For a clean, non-interacting one-dimensional electron gas with a parabolic band at $T=0$, exciting an electron from $k$ to $k+q$ costs $\hbar^2qp/m$, with $p=k+q/2$. Pauli exclusion leaves $p_-<p<p_+$, where $p_\pm=|k_F\pm q/2|$. Summing inverse costs gives the static density response, in units of its $q\to0$ value $\Pi_0$:

$$\frac{\Pi}{\Pi_0}=\frac{k_F}{q}\int_{p_-}^{p_+}\frac{dp}{p}.$$

Split the integral at $k_F$. At which $q>0$ do costly and cheap transitions contribute equally?

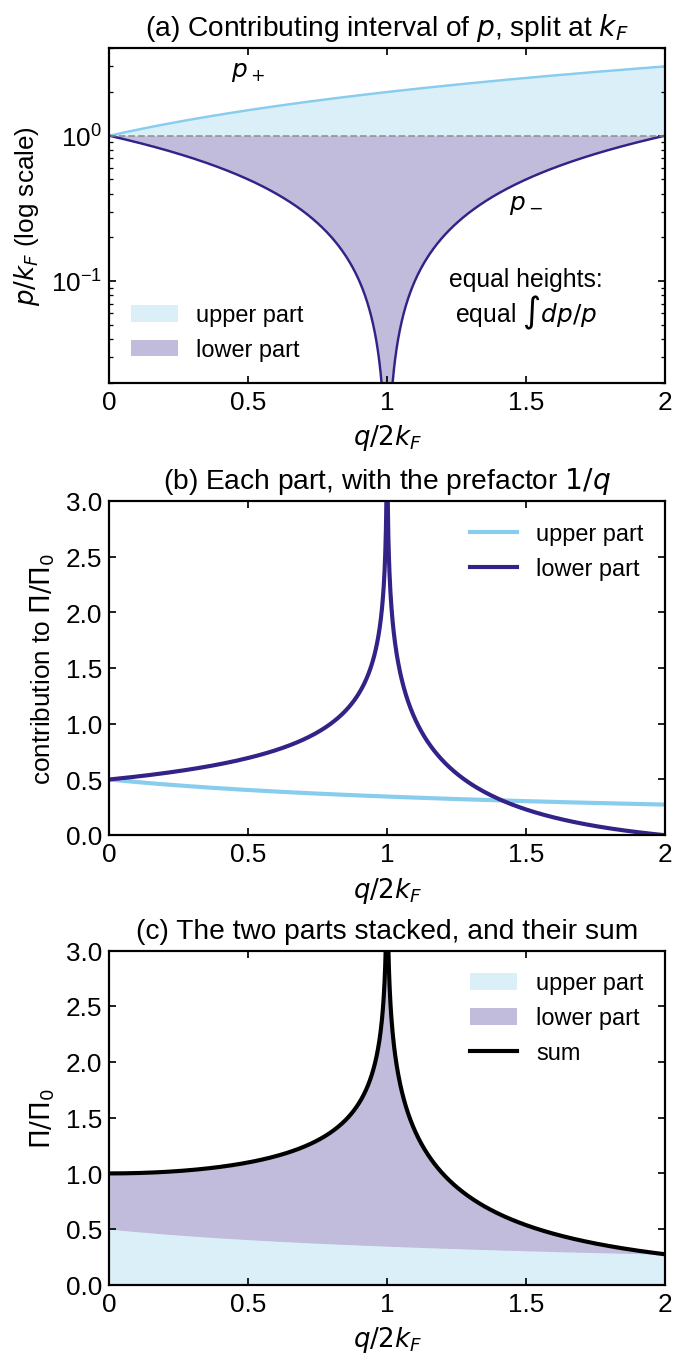

**Equal heights (a).** We need $\ln(p_+/k_F)=\ln(k_F/p_-)$, hence $p_+p_-=k_F^2$. With $y=q/2k_F$, this reads $|1-y^2|=1$, whose only positive solution is $y=\sqrt2$. There the dashed line bisects the coloured height.

**Equal contributions (b).** The prefactor multiplies both parts alike, so the curves must cross at the same $y$. They do, to the right of the spike. The light-blue curve passes smoothly beneath that spike: the divergence comes entirely from the cheap transitions.

**Their sum (c).** At $y=\sqrt2$, $p_+/p_-=(1+\sqrt2)^2$, so

$$\frac{\Pi}{\Pi_0}=\frac{\ln(1+\sqrt2)}{\sqrt2}\approx0.62.$$

Read the height of the crossing in (b) and double it: the black curve should pass through that value here. ∎